Dear colleague,

The hopping energies between s and p orbitals on neighbouring atoms can be fixed without any atomic calculation: require that the tight-binding bands agree with free-electron bands at a few chosen points. For the simple cubic lattice with nearest-neighbour distance $d$ this gives

$$V=\eta\,\frac{\hbar^2}{m d^2},$$

with $m$ the free-electron mass and $\eta$ a pure number for each type of bond. Below I derive the four numbers and then apply them to a metal line one atom wide.

## Premises and conventions

1. Each atom carries one s orbital and three p orbitals $p_x,p_y,p_z$. They are real, and orbitals on different atoms are orthogonal.
2. Matrix elements of the Hamiltonian $H$ between different atoms are kept for nearest neighbours and dropped for all other pairs. They are two-centre elements: each has the symmetry of its bond axis.
3. The reference is the empty lattice: free electrons in a constant potential, which is the zero of energy, with their states sorted by the wavevectors of the cubic lattice.
4. At $\Gamma$, $\mathbf k=0$, and at X, $\mathbf k=(\pi/d,0,0)$, each tight-binding level is set equal to the lowest empty-lattice level with the same mirror parities. In addition, the effective mass at the bottom of the lowest band is set equal to $m$.

Take a neighbour at $\pm d$ along $x$. The axial symmetry of the bond leaves four independent elements:

$$\langle s,0|H|s,\pm d\rangle=V_{ss\sigma},\qquad \langle s,0|H|p_x,\pm d\rangle=\pm V_{sp\sigma},$$
$$\langle p_x,0|H|p_x,\pm d\rangle=V_{pp\sigma},\qquad \langle p_y,0|H|p_y,\pm d\rangle=\langle p_z,0|H|p_z,\pm d\rangle=V_{pp\pi}.$$

The positive lobe of $p_x$ points along $+x$ on every atom. Reversing the sign of all p orbitals reverses the sign of $V_{sp\sigma}$ and leaves the bands unchanged, so I choose $V_{sp\sigma}>0$. Elements between $s$ and $p_y$, or between $p_x$ and $p_y$, vanish on this bond because the mirror $y\to-y$ contains the bond and changes their sign. The same holds with $z$ in place of $y$, and $p_y$ and $p_z$ do not couple either. Bonds along $y$ and $z$ follow by relabelling the axes.

## The Bloch matrix

With Bloch sums $|\alpha,\mathbf k\rangle=N^{-1/2}\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}|\alpha,\mathbf R\rangle$ over $N$ atoms, the matrix to diagonalise is

$$H_{\alpha\beta}(\mathbf k)=\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}\langle\alpha,0|H|\beta,\mathbf R\rangle .$$

Let $\varepsilon_s$ and $\varepsilon_p$ be the on-site energies and $c_j=\cos k_jd$. Elements that are equal for the neighbours at $+d$ and $-d$ produce $2\cos k_jd$. The s–p elements have opposite signs there and produce $e^{ik_jd}-e^{-ik_jd}=2i\sin k_jd$. Therefore

$$H_{ss}=\varepsilon_s+2V_{ss\sigma}(c_x+c_y+c_z),$$
$$H_{xx}=\varepsilon_p+2V_{pp\sigma}c_x+2V_{pp\pi}(c_y+c_z),$$
$$H_{sx}=2iV_{sp\sigma}\sin k_xd,\qquad H_{xs}=H_{sx}^*,\qquad H_{xy}=0,$$

and correspondingly for the other axes. At $\Gamma$ and X every $\sin k_jd$ is zero. The matrix is then diagonal, and its diagonal elements are the levels themselves.

## The empty-lattice levels

A free electron with lattice wavevector $\mathbf k$ can have any wavevector $\mathbf k+\mathbf G$, where $\mathbf G=(2\pi/d)(n_1,n_2,n_3)$ with integers $n_j$. The natural energy unit is the lowest level at X,

$$E_X=\frac{\hbar^2}{2m}\left(\frac{\pi}{d}\right)^2=\frac{\pi^2}{2}\,\frac{\hbar^2}{md^2}.$$

The empty-lattice energies are then

$$E_\Gamma=4(n_1^2+n_2^2+n_3^2)E_X\quad\text{at }\Gamma,$$
$$E=\left[(2n_1+1)^2+4n_2^2+4n_3^2\right]E_X\quad\text{at X}.$$

At both points each of the mirrors $x\to-x$, $y\to-y$, $z\to-z$ through an atom turns $\mathbf k$ into itself or into an equivalent wavevector. States can therefore be labelled by three parities. The s Bloch sum is even under all three mirrors; the $p_j$ sum is odd in coordinate $j$ and even in the other two. Plane waves of equal energy combine into products of sines and cosines with the same labels.

At $\Gamma$ the constant wave is even under all mirrors and has zero energy. A wave odd in $x$ needs a factor $\sin(2\pi n_1x/d)$ with $n_1\neq0$, so its lowest energy is $4E_X$. At X the lowest energy $E_X$ belongs to both $\cos(\pi x/d)$, which matches s, and $\sin(\pi x/d)$, which matches $p_x$. A wave odd in $y$ needs $n_2\ne0$. The lowest one that is even in $x$ and $z$ is $\cos(\pi x/d)\sin(2\pi y/d)$, at $(1+4)E_X=5E_X$.

| Level | Tight binding | Matching wave | Energy |
|---|---|---|---|
| $\Gamma$, s | $\varepsilon_s+6V_{ss\sigma}$ | $1$ | $0$ |
| $\Gamma$, $p_x$ | $\varepsilon_p+2V_{pp\sigma}+4V_{pp\pi}$ | $\sin(2\pi x/d)$ | $4E_X$ |
| X, s | $\varepsilon_s+2V_{ss\sigma}$ | $\cos(\pi x/d)$ | $E_X$ |
| X, $p_x$ | $\varepsilon_p-2V_{pp\sigma}+4V_{pp\pi}$ | $\sin(\pi x/d)$ | $E_X$ |
| X, $p_y$ | $\varepsilon_p+2V_{pp\sigma}$ | $\cos(\pi x/d)\sin(2\pi y/d)$ | $5E_X$ |

These are five conditions. The band-bottom mass is the sixth, and there are six unknowns: two on-site energies and four hopping energies.

## Matching the levels

Subtract rows of the table so that the on-site energies cancel.

The two s rows give $4V_{ss\sigma}=0-E_X$, hence

$$V_{ss\sigma}=-\frac{E_X}{4}=-\frac{\pi^2}{8}\,\frac{\hbar^2}{md^2}.$$

The two $p_x$ rows give $4V_{pp\sigma}=4E_X-E_X$, hence

$$V_{pp\sigma}=\frac{3E_X}{4}=\frac{3\pi^2}{8}\,\frac{\hbar^2}{md^2}.$$

The p row at $\Gamma$ minus the $p_y$ row at X gives $4V_{pp\pi}=4E_X-5E_X$, hence

$$V_{pp\pi}=-\frac{E_X}{4}=-\frac{\pi^2}{8}\,\frac{\hbar^2}{md^2}.$$

Putting these back into the first two rows yields $\varepsilon_s=\tfrac32E_X$ and $\varepsilon_p=\tfrac72E_X$. The remaining three rows are then satisfied as well.

## Matching the mass

The levels at $\Gamma$ and X say nothing about $V_{sp\sigma}$, because the s–p coupling vanishes there. The curvature at the band bottom does contain it.

Take $\mathbf k=(k,0,0)$. Then s mixes with $p_x$ alone, and the eigenvalue condition is

$$(H_{ss}-E)(H_{xx}-E)=4V_{sp\sigma}^2\sin^2kd.$$

For the lower band this can be rearranged as

$$E=H_{ss}-\frac{4V_{sp\sigma}^2\sin^2kd}{H_{xx}-E}.$$

Now let $k$ be small. Since $\varepsilon_s+6V_{ss\sigma}=0$, the first term is $H_{ss}=-V_{ss\sigma}k^2d^2+O(k^4)$. In the second term the numerator is already of order $k^2$, so the denominator can be taken at $k=0$, where it equals $4E_X$. The result is

$$E=\left(-V_{ss\sigma}-\frac{V_{sp\sigma}^2}{E_X}\right)k^2d^2+O(k^4).$$

Without the second term the coefficient of $k^2$ would be $(\pi^2/8)\hbar^2/m$, which corresponds to an effective mass $4m/\pi^2$, smaller than $m$. The p orbital pushes the s band down as $k$ grows and so makes it heavier. Equating the bracket to $\hbar^2/(2md^2)$ and writing $V_{sp\sigma}=\eta_{sp\sigma}\hbar^2/(md^2)$ gives

$$\frac{\pi^2}{8}-\frac{2\eta_{sp\sigma}^2}{\pi^2}=\frac12
\quad\Longrightarrow\quad
\eta_{sp\sigma}^2=\frac{\pi^2}{4}\left(\frac{\pi^2}{4}-1\right).$$

With the sign chosen above,

$$\eta_{sp\sigma}=\frac{\pi}{2}\sqrt{\frac{\pi^2}{4}-1}.$$

One direction is enough. The lowest level at $\Gamma$ is non-degenerate, so its energy is quadratic in $\mathbf k$ to leading order, and cubic symmetry makes that quadratic form proportional to $k_x^2+k_y^2+k_z^2$.

## The result

| Bond | $\eta$ | Value |
|---|---|---|
| $ss\sigma$ | $-\pi^2/8$ | −1.23 |
| $sp\sigma$ | $(\pi/2)\sqrt{\pi^2/4-1}$ | 1.90 |
| $pp\sigma$ | $3\pi^2/8$ | 3.70 |
| $pp\pi$ | $-\pi^2/8$ | −1.23 |

The power of $d$ comes from the reference bands: every energy difference used in the matching is a number times $\hbar^2/(md^2)$. If the matching is repeated at each spacing, a small relative stretch $\delta d/d$ therefore changes every hopping energy by the relative amount $-2\,\delta d/d$.

## The one-dimensional analogue

Now let the atoms form a single line along $x$, with electrons moving along the line and one s and one $p_x$ orbital per atom. There are no sideways neighbours, so

$$H_{ss}=\varepsilon_s'+2V_{ss\sigma}\cos kd,\qquad H_{xx}=\varepsilon_p'+2V_{pp\sigma}\cos kd,\qquad H_{sx}=2iV_{sp\sigma}\sin kd.$$

The one-dimensional empty lattice has the s-like level $0$ and the p-like level $4E_X$ at $k=0$, and both levels at $E_X$ for $k=\pi/d$. The differences are those used for the cube, so $V_{ss\sigma}=-E_X/4$ and $V_{pp\sigma}=3E_X/4$ again. The mass condition contains the same curvature and the same separation $4E_X$, so $V_{sp\sigma}$ is unchanged too. The on-site energies do change, to $\varepsilon_s'=\tfrac12E_X$ and $\varepsilon_p'=\tfrac52E_X$, because the sideways hopping terms are gone. The element $V_{pp\pi}$ does not enter.

Put $w=\cos kd$ and $a=4/\pi^2$. From the result for $\eta_{sp\sigma}$, $4V_{sp\sigma}^2=(1-a)E_X^2$. The mean of the two diagonal elements is $(\tfrac32+\tfrac12w)E_X$ and half their difference is $(1+w)E_X$. The two bands are therefore

$$\frac{E_\mp}{E_X}=\frac32+\frac w2\mp\sqrt{(1+w)^2+(1-a)(1-w^2)}.$$

To fill the lower band correctly we need to know that it rises steadily from $k=0$ to $k=\pi/d$, that is, that $E_-$ falls as $w$ increases. The quantity under the root equals $(1+w)(2-a+aw)$. For $w>-1$ differentiation gives

$$\frac{1}{E_X}\frac{dE_-}{dw}=\frac12-\frac{1+aw}{\sqrt{(1+w)(2-a+aw)}}.$$

Because $1+aw>0$, this is negative if $4(1+aw)^2>(1+w)(2-a+aw)$. The left side minus the right side is

$$2+a+(8a-2)w+(4a^2-a)w^2.$$

From $3<\pi<4$ it follows that $\tfrac14<a<\tfrac49$, so both $8a-2$ and $4a^2-a$ are positive. For $-1\le w\le1$ the expression is then at least $2+a-(8a-2)=4-7a>0$. The lower band does rise steadily.

## A metal line one atom wide

Consider a model metal line with an assumed spacing of 0.3 nm and an assumed one valence electron per atom. The numbers that follow belong to this model. The energy scales are

- $\hbar^2/(md^2)$ = 0.847 eV,
- $E_X$ = 4.18 eV,

and the hopping energies along the line are

- $V_{ss\sigma}$ = −1.04 eV,
- $V_{sp\sigma}$ = 1.61 eV,
- $V_{pp\sigma}$ = 3.13 eV.

A line of $N$ atoms closed into a ring has $N$ allowed values of $k$ in the zone $-\pi/d<k\le\pi/d$, each holding two electrons of opposite spin. At zero temperature, for large $N$, the $N$ electrons fill the lower half of the band, up to $|k|=\pi/(2d)$. There $w=0$, and the occupied bandwidth is

$$E_F=\left(\frac32-\sqrt{2-\frac{4}{\pi^2}}\right)E_X,$$

which is 0.991 eV. Free electrons at the same spacing reach $\hbar^2(\pi/2d)^2/(2m)=E_X/4$, or 1.04 eV. The matched tight-binding line thus has an occupied width 0.949 times the free-electron one, although neither the Fermi wavevector nor the energy there was used in the matching.

The lower tight-binding band runs close beneath the free-electron parabola from $k=0$ to $k=\pi/d$, whereas the upper band rises well above its free-electron counterpart between the matched end points. The curves are the two bands of the line and the two lowest empty-lattice levels at each $k$, for a spacing of 0.3 nm; the vertical line marks the Fermi wavevector $\pi/(2d)$.

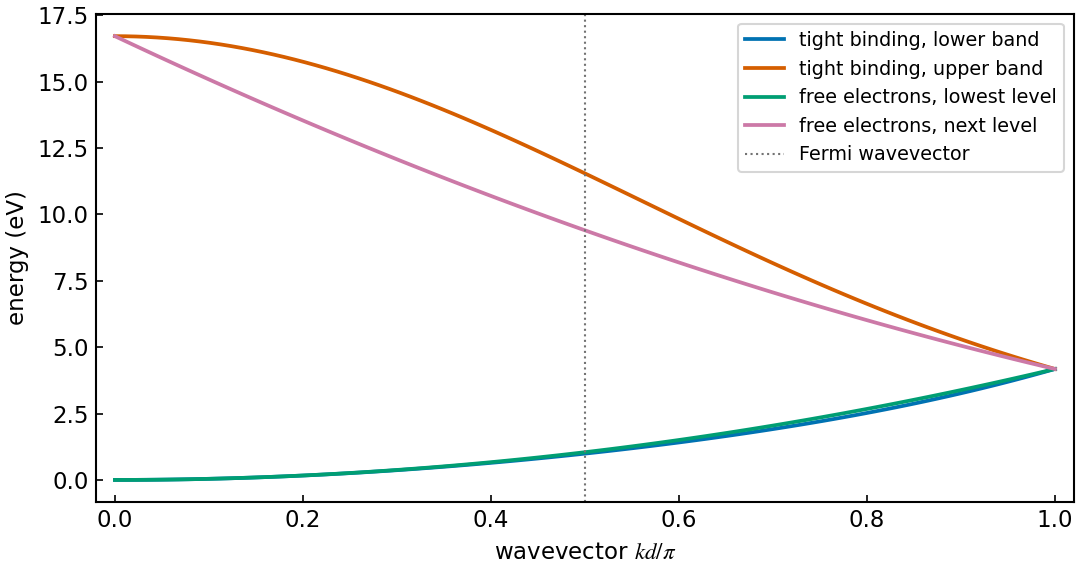

